**Active diamonds on a conditioning disc**

**Problem.** A diamond disc conditions a soft poromeric buff pad under a normal load F = 13 N. In a model of the contact, the disc is rigid and parallel to the pad, whose surface is flat before indentation. The diamonds alone touch the pad, and they indent it independently of one another. A tip at penetration d carries the normal load k d², with an assumed stiffness coefficient k = 8 MPa.

The protrusion z of a tip is measured from the disc's base plane. For z ≥ z₀, the expected number of tips that protrude farther than z is

N(z) = M exp[−(z − z₀)/s],

with assumed values M = 40000, z₀ = 60 µm and s = 12 µm.

Find (a) the mean load per active diamond, (b) the expected number of active diamonds N_a, (c) the separation h between the base plane and the undeformed pad surface, and (d) the changes in N_a and h when the load is raised to 20 N.

**Solution.** A diamond is active if z > h, and its penetration is then d = z − h. Suppose that h ≥ z₀, so that every active tip belongs to the exponential tail. The expected number of active tips is

N_a = N(h) = M exp[−(h − z₀)/s].

The expected number with penetration between d and d + dd is n(d) dd, where

n(d) = −dN/dz at z = h + d
  = (N_a/s) exp(−d/s).

The distribution of penetrations among active tips is therefore exponential with mean s, whatever the value of h. The separation is set by equating the applied load to the expected total load of the tips:

F = ∫₀^∞ k d² n(d) dd
 = (N_a k/s) ∫₀^∞ d² exp(−d/s) dd
 = (N_a k/s)(2s³)
 = 2 k s² N_a.

Hence

N_a = F/(2 k s²), and F/N_a = 2 k s².

The mean load per active diamond does not contain F. A larger load engages more tips and leaves the distribution of their penetrations unchanged.

**(a)** With 1 MPa µm² = 1 µN,

F/N_a = 2 × 8 MPa × (12 µm)² = 2304 µN = 2.30 mN.

**(b)** The expected number of active diamonds is

N_a = 13 N / (2.30 × 10⁻³ N) = 5640.

**(c)** Solving N_a = N(h) for the separation gives

h = z₀ + s ln(M/N_a)
 = 60 µm + 12 µm × ln(40000/5640)
 = 83.5 µm.

This exceeds z₀, as the derivation supposed. In terms of load, the condition h ≥ z₀ reads N_a ≤ M, or F ≤ 2 k s² M = 92.2 N.

**(d)** The new load also satisfies this condition. The number of active diamonds rises in proportion to the load:

N_a′ = 5640 × (20 N / 13 N) = 8680.

Since h depends on the load through −s ln F, the disc moves towards the pad by

h − h′ = s ln(F′/F)
    = 12 µm × ln(20 N / 13 N)
    = 5.17 µm.

The load F is varied in the plot of the separation h up to the limit 2 k s² M, with k = 8 MPa, M = 40000, z₀ = 60 µm and s = 12 µm held fixed. The curve falls steeply at small loads and flattens as the load grows, reaching z₀ at the limit. The two vertical lines mark the loads of 13 N and 20 N, between which h drops by the amount just found.

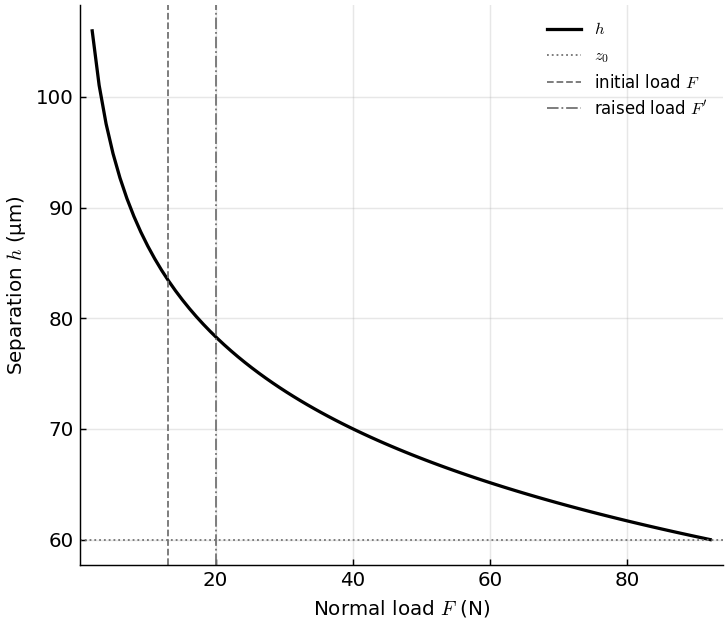

The mean load per active diamond remains 2.30 mN.